# Loss of kinetic selectivity on dose saturation

## What is being divided by what

**Student:** Chlorine radicals modify an arsenide faster than a nitride in your model. Why should a longer dose cost me selectivity, if the fast film stays fast?

**Lecturer:** Because a film that is nearly full stops being fast. Take two model films under the same chlorine-radical flux: film 1 stands for GaAs and film 2 for GaN. Let $\delta_i(t)$ be the modified depth of film $i$, averaged over the area and counted as thickness of original solid. The model is

$$\frac{d\delta_i}{dt}=k_i\,(d_i-\delta_i),\qquad \delta_i(0)=0,$$

with constants $k_i>0$ and $d_i>0$. Its solution is

$$\delta_i(t)=d_i\left(1-e^{-k_i t}\right).$$

The removal step takes all modified material and no unmodified material. The selectivity of one cycle, film 1 over film 2, is then

$$S(t)=\frac{\delta_1}{\delta_2}=\frac{d_1}{d_2}\,K(t),\qquad K(t)=\frac{1-e^{-k_1t}}{1-e^{-k_2t}} .$$

I call $K$ the kinetic factor and $d_1/d_2$ the capacity ratio. The claim has three parts:

- As $t\to0^+$, $S\to d_1k_1/(d_2k_2)$.
- As $t\to\infty$, $S\to d_1/d_2$.
- In between, $S$ falls strictly if $k_1>k_2$, rises strictly if $k_1<k_2$, and is constant if $k_1=k_2$.

**Student:** At $t=0$ you have zero over zero. How can selectivity start anywhere?

**Lecturer:** It starts as a limit. With no dose, nothing is removed and $S$ is undefined. For a short dose, $\delta_i=d_ik_it+O(t^2)$, so the common factor $t$ cancels and the ratio of initial rates remains.

**Student:** Two end values don't fix the path. Both depths are rising, so could their ratio dip below $d_1/d_2$ and climb back?

**Lecturer:** That is what the derivations must exclude. I'll give you two.

## First derivation: the sign of the logarithmic derivative

**Lecturer:** Since $S>0$ for $t>0$, $S$ and $\ln S$ rise and fall together. Differentiate:

$$\frac{d\ln S}{dt}=\frac{k_1e^{-k_1t}}{1-e^{-k_1t}}-\frac{k_2e^{-k_2t}}{1-e^{-k_2t}}
=\frac{k_1}{e^{k_1t}-1}-\frac{k_2}{e^{k_2t}-1}.$$

**Student:** A difference of two positive terms. The larger $k$ has the larger numerator, so why isn't the first term the winner?

**Lecturer:** Its denominator grows too, and we have to compare the two effects. Define

$$g(x)=\frac{x}{e^x-1},\qquad x>0,$$

so that

$$\frac{d\ln S}{dt}=\frac{g(k_1t)-g(k_2t)}{t}.$$

Both terms are now the same function at two arguments. Its derivative is

$$g'(x)=\frac{n(x)}{(e^x-1)^2},\qquad n(x)=e^x-1-xe^x .$$

The numerator satisfies $n(0)=0$ and $n'(x)=-xe^x<0$ for $x>0$. Hence $n(x)<0$, and $g$ is strictly decreasing.

If $k_1>k_2$, then $k_1t>k_2t$ at every $t>0$, so $g(k_1t)<g(k_2t)$ and $S$ falls. Exchanging the inequality gives a rising $S$. Equal rates give a zero derivative.

**Student:** And the ends?

**Lecturer:** For $t\to0^+$, l'Hôpital's rule gives

$$\lim_{t\to0^+}K(t)=\lim_{t\to0^+}\frac{k_1e^{-k_1t}}{k_2e^{-k_2t}}=\frac{k_1}{k_2}.$$

For $t\to\infty$ both exponentials vanish, because both rates are positive, and $K\to1$. Multiplying by $d_1/d_2$ gives the two stated limits. A strictly decreasing function stays above its limit at infinity, so your dip below $d_1/d_2$ cannot occur for $k_1>k_2$.

This route also gives the first loss. From $e^x-1=x+x^2/2+O(x^3)$ we get $g(x)=1-x/2+O(x^2)$, and therefore

$$\left.\frac{d\ln S}{dt}\right|_{t\to0^+}=-\frac{k_1-k_2}{2}.$$

## Second derivation: remove time, then compare integrands

**Student:** I'd like a proof that doesn't depend on the sign of a derivative of $S$.

**Lecturer:** Then let film 2 be the clock. Use its filled fraction

$$u=1-e^{-k_2t},\qquad 0<u<1,$$

which increases strictly with $t$. Put $r=k_1/k_2>0$. Since $e^{-k_2t}=1-u$, we have $e^{-k_1t}=(1-u)^r$, and

$$K=\frac{1-(1-u)^r}{u}.$$

Now write the numerator as an integral. For a variable $v$ between 0 and 1,

$$\frac{d}{dv}\left[-(1-uv)^r\right]=ru\,(1-uv)^{r-1}.$$

Integrating from $v=0$ to $v=1$ and dividing by $u$ gives

$$K=r\int_0^1(1-uv)^{r-1}\,dv .$$

**Student:** You have replaced a fraction by an integral. What did that buy?

**Lecturer:** The variable $u$ now occurs in one place. Fix any $v$ with $0<v<1$. As $u$ grows, the base $1-uv$ falls and stays positive.

- For $r>1$ the exponent is positive, so the integrand falls at each such $v$, and $K$ falls.
- For $r<1$ the exponent is negative, so the integrand rises at each such $v$, and $K$ rises.
- For $r=1$ the integrand is 1, and $K=1$.

The inequalities are strict for continuous integrands, so they remain strict after integration. Because $u$ rises with $t$, the same statements hold in time.

**Student:** You still owe me the ends, without borrowing l'Hôpital.

**Lecturer:** For $0\le v\le1$, the integrand lies between 1 and $(1-u)^{r-1}$. Both tend to 1 as $u\to0^+$, so the integral tends to 1 and $K\to r=k_1/k_2$. As $u\to1^-$, the closed form gives $K\to1$, because $(1-u)^r\to0$ for $r>0$. With the factor $d_1/d_2$ restored, the result is proved again.

## Numbers for a model pair

**Student:** Show me that the loss matters at a dose I might choose.

**Lecturer:** I assume capacities $d_1=$ 0.6 nm and $d_2=$ 0.3 nm, and rates $k_1=$ 2 s⁻¹ and $k_2=$ 0.25 s⁻¹. The numbers that follow belong to this model, not to measured GaAs and GaN. The short-dose limit is $S=$ 16, and the saturation limit is $S=$ 2.

| Dose time (s) | $\delta_1$ (nm) | $\delta_2$ (nm) | $S$ |
|---:|---:|---:|---:|
| 0.1 | 0.109 | 0.00741 | 14.7 |
| 0.5 | 0.379 | 0.0353 | 10.8 |
| 2 | 0.589 | 0.118 | 4.99 |
| 8 | 0.600 | 0.259 | 2.31 |
| 20 | 0.600 | 0.298 | 2.01 |

**Student:** Then the shortest dose in the table is the best one.

**Lecturer:** It has the highest $S$ in the table, but also the smallest $\delta_1$. Suppose you require $S\ge$ 6. Since $S$ falls strictly, the permitted doses end at the single root of $S(t)=$ 6, which is $t=$ 1.53 s. There $\delta_1=$ 0.572 nm, or 95.3 percent of its capacity.

Over 50 identical cycles, each starting from an unmodified surface, this dose removes 28.6 nm of film 1 and 4.77 nm of film 2. In the saturation limit the same number of cycles removes 30 nm and 15 nm. The added dose mostly fills film 2.

**Student:** How long until the kinetic advantage is nearly spent?

**Lecturer:** Subtract 1 from the kinetic factor:

$$K-1=\frac{e^{-k_2t}-e^{-k_1t}}{1-e^{-k_2t}}<\frac{1}{e^{k_2t}-1}\qquad(k_1>k_2).$$

To bring $K-1$ below a chosen $\varepsilon>0$, it is sufficient that

$$t\ge\frac{1}{k_2}\ln\left(1+\frac1\varepsilon\right).$$

For $\varepsilon=$ 0.2 this is 7.17 s. The slower film sets this time.

**Student:** But $S$ ends above 1 here. Calling that a loss of selectivity sounds wrong.

**Lecturer:** The kinetic factor is lost; the capacity ratio survives. If $d_1=d_2$, nothing survives, and $S\to1$. If $d_1<d_2$ while $d_1k_1>d_2k_2$, the preference reverses.

Take a second model pair with the same rates and assumed capacities $d_1=$ 0.3 nm and $d_2=$ 0.6 nm. It starts from the limit $S=$ 4 and tends to $S=$ 0.500. Strict monotonicity gives one crossing of $S=1$, at $t=$ 2.76 s. Shorter doses remove more of film 1; longer doses remove more of film 2.

The strict fall of $S$ from the ratio of initial rates to the capacity ratio is plotted here against dose time for both model pairs, with $k_1=$ 2 s⁻¹ and $k_2=$ 0.25 s⁻¹ held fixed. The capacities $d_1$ and $d_2$ are 0.6 nm and 0.3 nm in the first pair, and 0.3 nm and 0.6 nm in the second. Both curves leave a short-dose plateau and level off at saturation, but only the second crosses $S=1$.

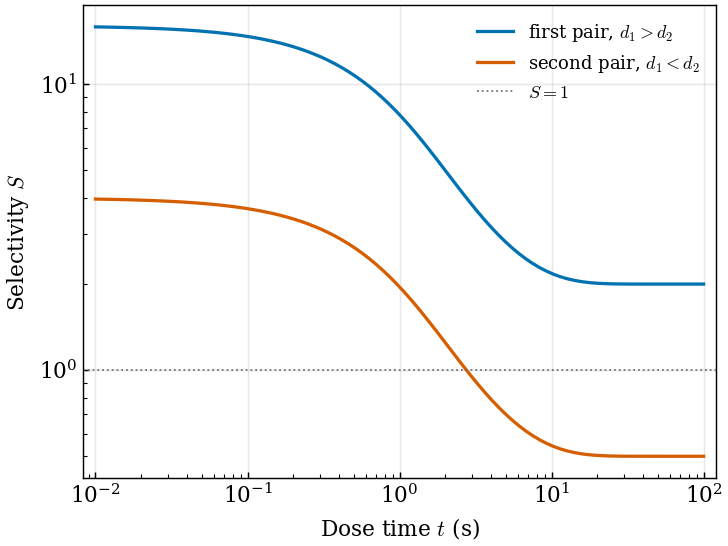

## What each route assumes

**Student:** Do the two proofs rest on different physics?

**Lecturer:** They share the physical premises: saturating first-order modification, equal exposure of both films, an unmodified surface at the start of each dose, and removal of all modified material and nothing else. They differ in what they do with them.

**The first route** assumes constant positive $k_1$ and $k_2$, and it differentiates $S$ with respect to time. Its central step is that $x/(e^x-1)$ decreases for $x>0$. In return it gives the rate at which selectivity is lost.

**The second route** assumes that film 2 fills strictly with time, so that $u$ can replace $t$, and that $r=k_1/k_2$ is a positive constant. Its central step is the ordering of integrands at fixed $v$. It does not need each rate to be constant separately.

**Student:** So what if the radical flux drifts during the dose?

**Lecturer:** Let the flux be $\Gamma(t)>0$ and let $k_i(t)=\sigma_i\Gamma(t)$, with constant $\sigma_i>0$. With the fluence $F(t)=\int_0^t\Gamma(t')\,dt'$, the rate equation gives

$$\delta_i=d_i\left(1-e^{-\sigma_iF}\right).$$

Set $u=1-e^{-\sigma_2F}$ and $r=\sigma_1/\sigma_2$. The second derivation then holds line by line, with saturation meaning $F\to\infty$. The first holds as well once $F$ replaces $t$ as the variable of differentiation. In either form, the selectivity moves monotonically from $d_1\sigma_1/(d_2\sigma_2)$ to $d_1/d_2$.